## Question

I want to scale the flat-band noise of an SiO2-gated Si n-channel transistor. For oxide traps of uniform density $N$ per volume and energy, filled and emptied by elastic tunnelling, I have

$$S_{V_{fb}}(f)=\frac{q^2kT\,N\lambda}{WL\,C_{ox}^2\,f},\qquad \lambda=\frac1{2\kappa}.$$

How does this follow, and where does each scaling law change as I vary frequency, oxide thickness, area, temperature and barrier?

## Answer

**In short:** the formula is the limit of a thick oxide and of frequencies far inside the band set by the shallowest and deepest traps. A finite oxide thickness multiplies it by a factor that depends logarithmically on frequency.

### Premises and conventions

- $S$ is one-sided: the variance is $\int_0^\infty S\,df$. I write $\omega=2\pi f$.
- Depth $x$ runs from the channel interface into the oxide. Traps fill $0\le x\le d$, with $d<t$, where $t$ is the oxide thickness and $C_{ox}=\varepsilon/t$ is per area.
- Traps are independent, hold zero or one electron, and exchange electrons with the channel alone. The channel has states throughout the thermal window around its Fermi level.
- The barrier is rectangular, with wave-function amplitude $\propto e^{-\kappa x}$. The tunnelling rate then falls as $e^{-2\kappa x}$, so
$$\tau(x)=\tau_0e^{x/\lambda},\qquad \lambda=\frac{\hbar}{2\sqrt{2m\Phi}}.$$
$\tau_0$, the tunnelling mass $m$ and the barrier $\Phi$ are constant over the thermal window.

With Fermi occupancy $p$, capture has rate $p/\tau$ and emission $(1-p)/\tau$. Their sum is $1/\tau$, so the occupancy has variance $p(1-p)$ and correlation time $\tau$. Its spectrum is

$$S_p=4p(1-p)\frac{\tau}{1+\omega^2\tau^2}.$$

An electron at depth $x$ is a sheet charge $-q/(WL)$ after averaging over the area. At flat band its field crosses the distance $t-x$ to the gate, so it shifts $V_{fb}$ by

$$v_1\left(1-\frac xt\right),\qquad v_1=\frac{q}{WL\,C_{ox}}.$$

### What dimensional analysis gives

Voltage enters through $v_1$. Energy enters through $N\,dE$ and $p(E/kT)$, hence through $NkT$. Independent traps add their spectra, so $S$ is linear in the number

$$n=NkT\lambda WL.$$

The remaining quantities are times and lengths, which leaves

$$fS=v_1^2\,n\;G\!\left(\omega\tau_0,\frac d\lambda,\frac t\lambda\right).$$

Since $v_1^2\propto(WL)^{-2}$ and $n\propto WL$, the mean spectrum scales as $1/(WL)$. What remains is $G$. I use the amplitude $A=v_1^2n=q^2kTN\lambda/(WLC_{ox}^2)$.

### Frequency: three regimes

Take $t\gg d$ first, so every electron counts with the full step $v_1$. The energy integral is $\int p(1-p)\,dE=kT$. With $dx=\lambda\,d\tau/\tau$ and $\tau_d=\tau_0e^{d/\lambda}$, the depth integral gives

$$S=\frac Af\,\frac2\pi\left[\arctan\omega\tau_d-\arctan\omega\tau_0\right].$$

Expanding the arctangents gives the regimes with their leading corrections.

**Middle, $\omega\tau_0\ll1\ll\omega\tau_d$:**
$$S\simeq\frac Af\left[1-\frac2\pi\left(\omega\tau_0+\frac1{\omega\tau_d}\right)\right].$$

**Low, $\omega\tau_d\ll1$:**
$$S\simeq4A(\tau_d-\tau_0)\left[1-\frac{\omega^2}{3}\left(\tau_d^2+\tau_d\tau_0+\tau_0^2\right)\right].$$

**High, $\omega\tau_0\gg1$:**
$$S\simeq\frac{4A}{\omega^2}\left(\frac1{\tau_0}-\frac1{\tau_d}\right)\left[1-\frac1{3\omega^2}\left(\frac1{\tau_0^2}+\frac1{\tau_0\tau_d}+\frac1{\tau_d^2}\right)\right].$$

For $\tau_d\gg\tau_0$ the spectrum is half of $A/f$ at each corner, $f_d=1/(2\pi\tau_d)$ and $f_0=1/(2\pi\tau_0)$. The leading power laws intersect at slightly different places: $f=1/(4\tau_d)$ and $f=1/(\pi^2\tau_0)$.

### Trap-layer depth: when is there a $1/f$ band at all?

The product $fS$ peaks at $\omega=(\tau_0\tau_d)^{-1/2}$, with height

$$\frac{(fS)_{\max}}{A}=\frac2\pi\arctan\sinh\frac d{2\lambda}.$$

For $d\gg\lambda$ this is $1-(4/\pi)e^{-d/2\lambda}$, and for $d\ll\lambda$ it is $d/(\pi\lambda)$. It equals one half at $d=2\,\mathrm{arsinh}(1)\,\lambda$, which I take as the crossover. Well below it the spectrum is a single Lorentzian with a first correction:

$$S\simeq\frac{4A(d/\lambda)\tau_0}{1+\omega^2\tau_0^2}\left[1+\frac d{2\lambda}\,\frac{1-\omega^2\tau_0^2}{1+\omega^2\tau_0^2}\right].$$

For any $d$ in this thick-oxide limit, the total variance is $\int_0^\infty S\,df=A\,d/\lambda$. Because $A\propto\lambda$, the decay length cancels: it sets how the variance is spread over frequency, not how large it is.

### Oxide thickness: the logarithmic correction

Now restore the factor $(1-x/t)^2$, in the middle frequency regime. The depth with $\omega\tau=1$ is

$$x_f=\lambda\ln\frac1{\omega\tau_0}.$$

Put $x=x_f+\lambda u$. The Lorentzian becomes a weight proportional to $1/\cosh u$, which is even and has $\langle u^2\rangle=\pi^2/4$. Extending the limits of $u$ to infinity, as $\omega\tau_0\ll1\ll\omega\tau_d$ permits, gives

$$S=\frac Af\,g,\qquad g=\left(1-\frac{x_f}t\right)^2+\left(\frac{\pi\lambda}{2t}\right)^2.$$

*Thick oxide.* For $t\gg x_f$, $g\simeq1-2x_f/t$, and the formula in the question is the leading term. There $S\propto t^2$ through $C_{ox}^{-2}$.

*Crossover.* Without the small $\lambda^2$ term, $g=1/2$ at $t=(2+\sqrt2)\,x_f$.

*Thin end.* If the gate exchanges electrons with the same $\tau_0$ and $\lambda$, its rate relative to the channel's is $e^{-(t-2x)/\lambda}$. Exchange with the channel alone therefore needs $t-2d\gg\lambda$. As $t$ approaches $2x_f$, $g$ approaches about $1/4$ and this premise is lost.

The correction also tilts the spectrum. Since $x_f$ falls by $\lambda$ for each unit of $\ln f$, the local exponent is

$$\gamma=-\frac{d\ln S}{d\ln f}=1-\frac{2(\lambda/t)(1-x_f/t)}{g}\simeq1-\frac{2\lambda}{t-x_f}.$$

Uniform traps thus give a slope slightly below one.

Well inside the two corners, the thick-oxide result for $fS/A$ is flat, while a finite oxide thickness lowers it and makes it rise with frequency; $g$ follows the full depth integral there but misses the fall at either corner. The curves are drawn for $t=$ 10 nm, with assumed values $d=$ 2.5 nm and $\tau_0=$ 0.1 ns, and with $\lambda=$ 0.0891 nm from an assumed barrier and mass.

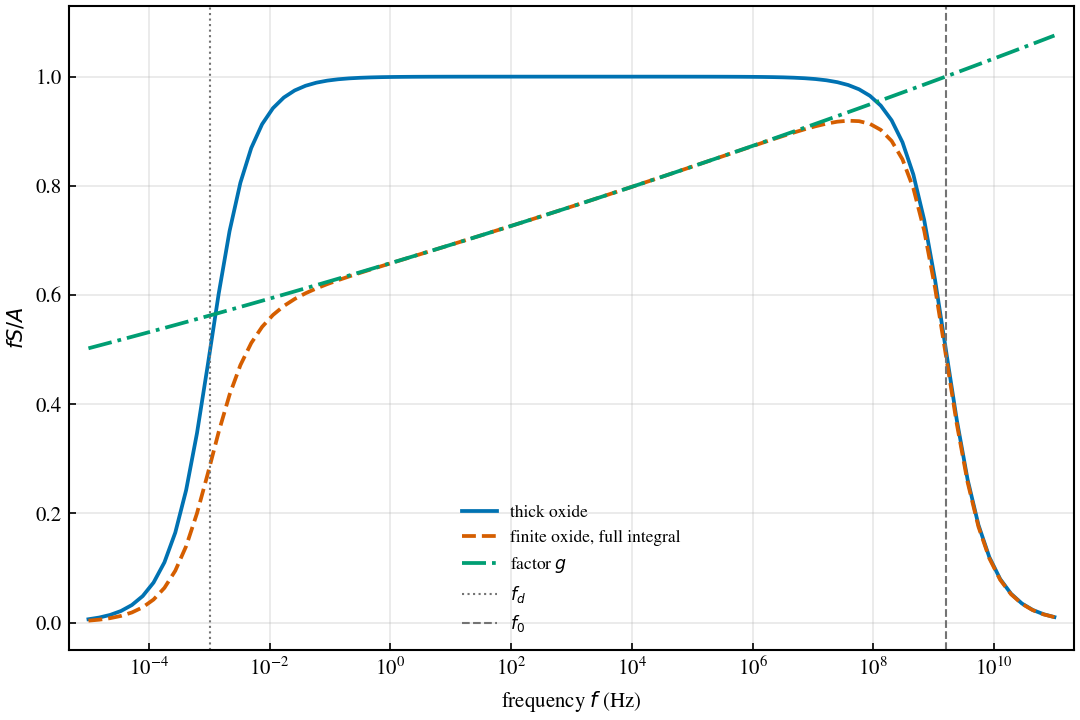

### Barrier height and mass

Since $\lambda\propto(m\Phi)^{-1/2}$, the thick-oxide noise scales as $(m\Phi)^{-1/2}$. But $x_f\propto\lambda$ too. Dropping the $\lambda^2$ term of $g$,

$$\frac{d\ln S}{d\ln\lambda}=1-\frac{2x_f}{t-x_f},$$

which changes sign at $t=3x_f$. Above that thickness a higher barrier lowers the noise. Between $2x_f$ and $3x_f$ it raises it, provided the premises on $d$ still hold: the active traps move toward the channel, where each electron counts more.

### Temperature

With $N$ uniform in energy, $S\propto T$ in all the results above. Suppose instead that the traps fill a band of width $\Delta$ centred on the Fermi level. Then $kT$ is replaced by

$$\int_{-\Delta/2}^{\Delta/2}p(1-p)\,dE=kT\tanh\frac{\Delta}{4kT}.$$

- Cold, $kT\ll\Delta$: $kT\left(1-2e^{-\Delta/2kT}\right)$.
- Hot, $kT\gg\Delta$: $\dfrac\Delta4\left[1-\dfrac13\left(\dfrac{\Delta}{4kT}\right)^2\right]$, so the noise saturates.

The two leading terms cross at $kT=\Delta/4$.

### Area: from a smooth spectrum to individual traps

The $1/(WL)$ law concerns the mean over many devices. Let trap positions and energies be random and independent, so that trap numbers are Poisson distributed. The variance of $S$ between devices is then the sum of squared single-trap spectra. In the thick-oxide middle regime two integrals are needed:

$$\int[p(1-p)]^2dE=\frac{kT}6,\qquad \int\left(\frac{\tau}{1+\omega^2\tau^2}\right)^2dx=\frac{\lambda}{2\omega^2}.$$

They give $\mathrm{Var}\,S=\tfrac43\,n\,v_1^4/\omega^2$. Dividing by the squared mean $(2\pi nv_1^2/\omega)^2$,

$$\frac{\sigma_S}{\langle S\rangle}=\frac1{\pi\sqrt{3n}}.$$

Large devices agree with one another, with scatter falling as $(WL)^{-1/2}$. The scatter equals the mean at $n=1/(3\pi^2)$, or

$$(WL)^*=\frac1{3\pi^2NkT\lambda}.$$

### Numbers

Take a model transistor of this kind at 300 K with $W=$ 10 µm, $L=$ 1 µm and $t=$ 10 nm, read at $f=$ 10 Hz. The oxide parameters are assumed: relative permittivity 4, $\Phi=$ 3 eV, $m=$ 0.4 $m_e$, $\tau_0=$ 0.1 ns, $d=$ 2.5 nm and $N=$ 10¹⁷ cm⁻³ eV⁻¹. For the finite-band case I assume $\Delta=$ 0.4 eV. The results are the model's.

| Quantity | Value |
|---|---|
| decay length $\lambda$ | 0.0891 nm |
| one-electron step $v_1$ | 4.52 × 10⁻⁶ V |
| trap number $n$ | 2.30 |
| lower corner $f_d$ | 0.00104 Hz |
| upper corner $f_0$ | 1.59 × 10⁹ Hz |
| active depth $x_f$ | 1.68 nm |
| leading formula $A/f$ | 4.71 × 10⁻¹² V²/Hz |
| thickness factor $g$ | 0.692 |
| corrected $S$ | 3.26 × 10⁻¹² V²/Hz |
| local exponent $\gamma$ | 0.979 |
| device scatter $\sigma_S/\langle S\rangle$, thick-oxide form | 0.121 |

The crossovers, each with the other parameters held fixed, are:

| Parameter | Condition | Value |
|---|---|---|
| layer depth | $d=2\,\mathrm{arsinh}(1)\,\lambda$ | 0.157 nm |
| oxide thickness | $t=(2+\sqrt2)\,x_f$ | 5.74 nm |
| area | $WL=(WL)^*$ | 0.147 µm² |
| temperature | $T=\Delta/(4k)$ | 1160 K |

The reading frequency lies more than a factor of 1000 from either corner, so the middle regime applies. The thickness factor is then the main correction: it lowers the leading formula by 30.8 percent. For this device I would therefore use

$$S_{V_{fb}}(f)=\frac{q^2kTN\lambda}{WL\,C_{ox}^2f}\left[\left(1-\frac{x_f}t\right)^2+\left(\frac{\pi\lambda}{2t}\right)^2\right].$$

<br>